# Characteristic line of a molecular drag channel

A molecular drag channel pumps gas because one of its walls slides toward the outlet and gives the molecules leaving it a mean velocity in that direction. The pressure rise that results drives a flow back toward the inlet. We calculate both flows from the velocity distribution and combine them into the characteristic line, the pumping speed as a function of the pressure ratio.

## Premises and conventions

The channel is straight, with the inlet at $x=0$ and the outlet at $x=L$. Its cross-section is the rectangle $0\le y\le w$, $0\le z\le h$, with depth $h\le w$. The wall $z=0$ moves in the $+x$ direction at speed $U>0$, and the other three walls are at rest.

The gas has one species, of molecular mass $m$. At temperature $T$ we write

$$\sigma^2=\frac{k_BT}{m},\qquad \bar v=\sqrt{\frac{8}{\pi}}\,\sigma,\qquad M(\mathbf v)=\frac{e^{-v^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}},$$

where $\bar v$ is the mean thermal speed and $M$ the normalised Maxwell distribution. The pressure at number density $n$ is $p=nk_BT$. If $\Phi$ is the net number of molecules crossing a section per unit time, counted positive toward the outlet, the **throughput** is $Q=k_BT\,\Phi$. With inlet pressure $p_1$ and outlet pressure $p_2$, the **pumping speed** is $S=Q/p_1$ and the **pressure ratio** is $K=p_2/p_1$.

The results hold under five premises.

1. **Free molecular flow.** Molecules fly in straight lines from wall to wall without meeting each other.
2. **Diffuse walls.** All walls are at temperature $T$. Each re-emits molecules with a Maxwell distribution in its own rest frame.
3. **Steady, tight channel.** Nothing depends on time, and each wall element emits as many molecules as it receives. There is no leakage, net sorption or outgassing.
4. **First-order transport.** We keep terms of first order in the wall speed and in the density gradient, and drop their products, higher powers and higher derivatives. This is the limit $U\ll\bar v$ and $w\,|dp/dx|\ll p$.
5. **Long channel.** With $L\gg w$, the flow law of an endless channel is applied over the whole length. The pressures $p_1$ and $p_2$ are those just inside the two ends.

## Step 1: The velocity distribution

By premise 2, the molecules leaving a wall element have the distribution $n_w M(\mathbf v-u\,\mathbf e_x)$, where $u=U$ on the moving wall and $u=0$ on the others. The shift is parallel to the wall, so the emitted flux per unit area is $n_w\bar v/4$ in both cases. We try $n_w=n(x)$, the same all round the perimeter, and check this choice against premise 3 below.

Consider a molecule at $(x,y,z)$. Describe its velocity by the component $v_x$ and by the magnitude $v_\perp$ and direction angle $\varphi$ of the part in the cross-sectional plane. Let $s(y,z,\varphi)$ be the distance in that plane back to the wall it came from. Its flight has lasted $s/v_\perp$, so it started at $x-v_xs/v_\perp$.

Without collisions the distribution is constant along a trajectory (Liouville's theorem). Hence

$$f=n\!\left(x-\frac{v_xs}{v_\perp}\right)M(\mathbf v-u\,\mathbf e_x),$$

where $u$ belongs to the wall of origin. Expanding both factors according to premise 4 gives

$$f=M(\mathbf v)\left[n+n\,\frac{u\,v_x}{\sigma^2}-\frac{dn}{dx}\,\frac{v_xs}{v_\perp}\right].\tag{1}$$

Both corrections are odd in $v_x$. They therefore add nothing to the density, and nothing to the flux onto a wall, whose normal has no $x$ component. Every wall element thus receives $n\bar v/4$, which is what it emits. The trial choice satisfies premise 3 to first order, and $n(x)$ is the gas density.

## Step 2: The throughput

The net flow is $\Phi=\int dA\int v_x f\,d^3v$, with $dA=dy\,dz$. Under the weight $M$ the variables $v_x$, $v_\perp$ and $\varphi$ are independent, $\varphi$ is uniformly distributed, and

$$\langle v_x\rangle=0,\qquad\langle v_x^2\rangle=\sigma^2,\qquad\left\langle\frac1{v_\perp}\right\rangle=\int_0^\infty\frac{1}{v_\perp}\,\frac{v_\perp}{\sigma^2}\,e^{-v_\perp^2/2\sigma^2}\,dv_\perp=\frac1\sigma\sqrt{\frac\pi2}.$$

The first term of (1) carries no flow. The second gives a flux density $n$ times the average of $u$ over $\varphi$. That average is $U\theta/2\pi$, where $\theta(y,z)$ is the angle that the moving wall subtends at the point. The third term gives the flux density

$$-\frac{dn}{dx}\,\sigma^2\,\frac1\sigma\sqrt{\frac\pi2}\;\frac1{2\pi}\int_0^{2\pi}s\,d\varphi=-\frac{\bar v}{8}\,\frac{dn}{dx}\int_0^{2\pi}s\,d\varphi .$$

Integrating over the section and multiplying by $k_BT$, we obtain

$$Q=S_d\,p-CL\,\frac{dp}{dx},\tag{2}$$

with

$$S_d=\frac{U}{2\pi}\int\theta\,dA,\qquad C=\frac{\bar v J}{8L},\qquad J=\int dA\int_0^{2\pi}s\,d\varphi.\tag{3}$$

The **drag speed** $S_d$ is the volume carried along per unit time at uniform pressure. By premise 3, $Q$ is the same at every $x$. For a wall at rest, (2) then integrates to $Q=C(p_1-p_2)$, which identifies $C$ as the **molecular conductance** of the long channel.

## Step 3: The drag speed

From the point $(y,z)$ the moving wall subtends

$$\theta=\arctan\frac yz+\arctan\frac{w-y}{z}.$$

The substitution $y\to w-y$ shows that the two terms have equal integrals over the section. Integration by parts in $z$ gives

$$\int_0^h\arctan\frac yz\,dz=h\arctan\frac yh+\frac y2\ln\!\left(1+\frac{h^2}{y^2}\right),$$

and integration of this over $y$ gives

$$S_d=\frac U\pi\left[wh\arctan\frac wh+\frac{w^2}{4}\ln\!\left(1+\frac{h^2}{w^2}\right)-\frac{h^2}{4}\ln\!\left(1+\frac{w^2}{h^2}\right)\right].$$

In terms of the aspect ratio $a=h/w$,

$$S_d=\gamma\,\frac{whU}{2},\qquad \gamma=\frac2\pi\left[\arctan\frac1a+\frac{\ln(1+a^2)}{4a}-\frac a4\ln\!\left(1+\frac1{a^2}\right)\right].\tag{4}$$

As $a\to0$ the arctangent tends to $\pi/2$ and both logarithmic terms vanish, so $\gamma\to1$. A **wide, shallow channel** therefore has

$$S_d=\frac{whU}{2}.$$

In this limit $\theta\to\pi$: half the molecules at a point come from the moving wall with mean velocity $U$, and half from the resting wall with mean velocity zero. The factor $\gamma$ accounts for the share that comes from the resting side walls.

## Step 4: The conductance

Take the rays from $(y,z)$ that end on the wall $z=0$. A ray at angle $\psi$ to the wall normal has length $s=z/\cos\psi$, so these rays contribute

$$\int s\,d\psi=z\left[\operatorname{arsinh}\frac yz+\operatorname{arsinh}\frac{w-y}{z}\right].$$

Again the two terms have equal integrals over the section, and the opposite wall contributes as much. The side walls give the same expression with the roles of width and depth exchanged. Hence

$$J=4\int_0^w\!\!\int_0^h\left[z\operatorname{arsinh}\frac yz+y\operatorname{arsinh}\frac zy\right]dz\,dy .$$

The integral over $z$ leaves

$$J=2\int_0^w\left[h^2\operatorname{arsinh}\frac yh+2yh\operatorname{arsinh}\frac hy+y^2-y\sqrt{y^2+h^2}\right]dy,$$

and the integral over $y$ gives

$$J=2\left[wh^2\operatorname{arsinh}\frac wh+w^2h\operatorname{arsinh}\frac hw+\frac{w^3+h^3-(w^2+h^2)^{3/2}}{3}\right].\tag{5}$$

For $h\ll w$ the three terms in the bracket approach $wh^2\ln(2w/h)$, $wh^2$ and $-wh^2/2$. The wide, shallow channel thus has

$$C=\frac{\bar v\,wh^2}{4L}\,\Lambda,\qquad\Lambda=\ln\frac{2w}{h}+\frac12 .$$

## Step 5: Pressure profile and zero-flow compression

Define the length $\ell=CL/S_d$. Since $Q$ is constant, (2) can be written as

$$\frac{d}{dx}\left(p-\frac Q{S_d}\right)=\frac1\ell\left(p-\frac Q{S_d}\right).$$

The solution with $p(0)=p_1$ is

$$p(x)=\frac Q{S_d}+\left(p_1-\frac Q{S_d}\right)e^{x/\ell}.\tag{6}$$

At $Q=0$ the drag and the backflow cancel in every section, and $p=p_1e^{x/\ell}$. Setting $x=L$ gives the **zero-flow compression**

$$\boxed{K_0=e^{L/\ell}=\exp\frac{S_d}{C}}\tag{7}$$

For the wide, shallow channel this becomes $\ln K_0=2UL/(\bar v h\Lambda)$. At any fixed cross-section, (3) shows that $S_d$ is independent of $m$, $T$ and $L$, while $\ln K_0\propto UL\sqrt{m/T}$. Doubling the length therefore squares $K_0$, and a heavier gas has a larger $K_0$ at the same drag speed.

## Step 6: The characteristic line

Evaluate (6) at $x=L$, divide by $p_1$ and insert $Q/p_1=S$:

$$K=\frac S{S_d}+\left(1-\frac S{S_d}\right)K_0=K_0-(K_0-1)\,\frac S{S_d}.$$

Solving for $S$ gives the characteristic line,

$$\boxed{S=S_d\,\frac{K_0-K}{K_0-1}}\tag{8}$$

The speed falls linearly from $S_d$ at $K=1$ to zero at $K=K_0$. For $K>K_0$ the net flow runs from the outlet to the inlet. As $U\to0$, $K_0-1\to S_d/C$ and (8) reduces to $S=C(1-K)$, the law of a passive duct.

For a given gas load $Q$ and outlet pressure, we put $S=Q/p_1$ and $K=p_2/p_1$ into (8) and solve for the inlet pressure:

$$p_1=\frac{p_2}{K_0}+\frac Q{S_d}\left(1-\frac1{K_0}\right).\tag{9}$$

The first term is the pressure reached without load, and the second is the rise caused by the load.

For $0\le S\le S_d$, equation (6) shows that $p$ does not decrease along the channel and that $p^{-1}dp/dx$ lies between zero and $1/\ell$. The gradient condition of premise 4 is therefore met along this whole part of the line when $w\ll\ell$.

## Illustration: nitrogen in a Holweck stage

A Holweck stage has a smooth cylindrical rotor facing helical grooves in the stator. We model one groove by unrolling it into a straight channel, with the rotor as the moving wall and zero clearance over the ridges between grooves.

If the groove makes an angle $\alpha$ with the circumferential direction, a rotor surface speed $V$ has the component $V\cos\alpha$ along the groove and $V\sin\alpha$ across it. At first order their effects add. The reflection $x\to-x$ leaves the cross motion unchanged but reverses any flow along the groove, so the cross motion drives no such flow. We therefore use $U=V\cos\alpha$ and read $p$ as the mean over the section.

Take nitrogen, with $m$ = 28 amu, at $T$ = 300 K and a rotor with $V$ = 200 m/s. The assumed groove has $w$ = 10 mm, $h$ = 2 mm, $L$ = 80 mm and $\alpha$ = 60°.

| Quantity | Source | Value |
|---|---|---|
| Mean thermal speed $\bar v$ | definition | 476 m/s |
| Wall speed along the groove $U$ | $V\cos\alpha$ | 100 m/s |
| Wide-channel drag speed | $whU/2$ | 1000 cm³/s |
| Side-wall factor $\gamma$ | (4) | 0.802 |
| Drag speed $S_d$ | (4) | 802 cm³/s |
| Geometric integral $J$ | (5) | 229 mm³ |
| Conductance $C$ | (3) | 171 cm³/s |
| Compression length $\ell$ | $CL/S_d$ | 17.0 mm |
| Zero-flow compression $K_0$ | (7) | 110 |

The ratios that premises 4 and 5 treat as small are here $V/\bar v$ = 0.42, $w/\ell$ = 0.59 and $w/L$ = 0.125. All figures are those of the first-order model evaluated at these ratios.

Let the outlet be held at $p_2$ = 0.02 Pa, and let the groove carry a load $Q$ = 0.5 Pa cm³/s. For hard spheres of assumed diameter $d$ = 0.4 nm, the mean free path at the outlet is $k_BT/(\sqrt2\,\pi d^2p_2)$ = 291 mm. It exceeds the groove length at the point of highest pressure, in keeping with premise 1.

Without load, the inlet would settle at $p_2/K_0$ = 1.83 × 10⁻⁴ Pa. With the load, (9) gives $p_1$ = 8.00 × 10⁻⁴ Pa, so the groove works at the pressure ratio $K$ = 25.0. At this ratio the characteristic line (8) gives $S$ = 625 cm³/s, which equals $Q/p_1$ and is a fraction 0.78 of the drag speed.

The characteristic line (8) of Step 6 is plotted on a logarithmic $K$ axis for groove lengths of 40, 60 and 80 mm, with the gas, cross-section and wall speed unchanged; the vertical line marks the working ratio of the 80 mm groove. All three curves start from the same drag speed, 802 cm³/s, and reach zero at $K_0$ = 10.5, 33.9 and 110, respectively (the reverse flow beyond $K_0$ is not drawn). Each equal step in length multiplies $K_0$ by the same factor, so a longer groove keeps its speed near $S_d$ up to a higher pressure ratio.

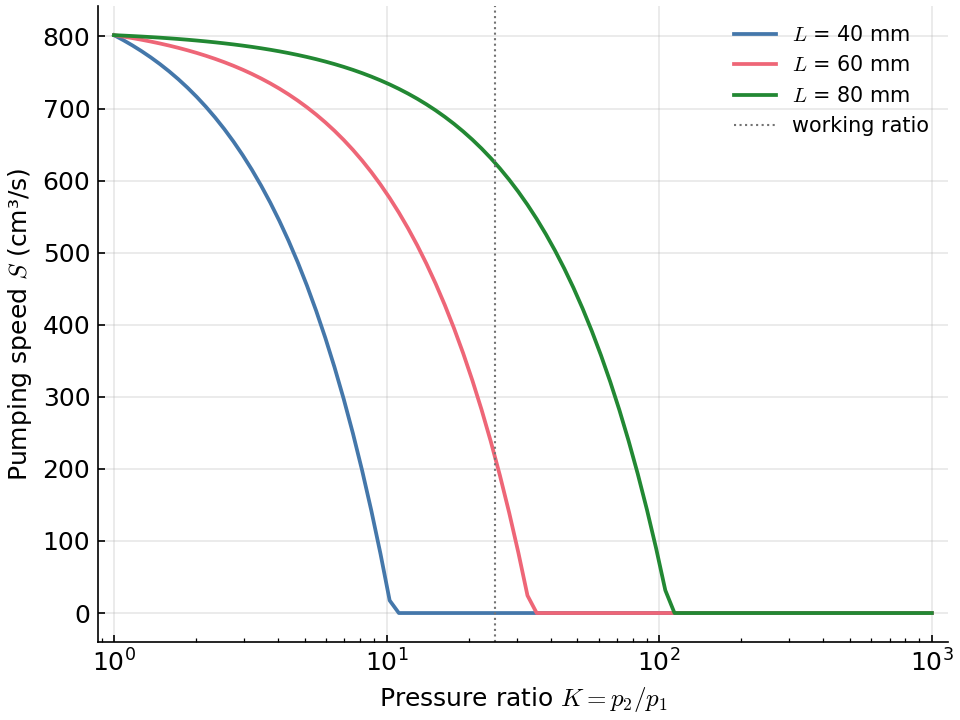

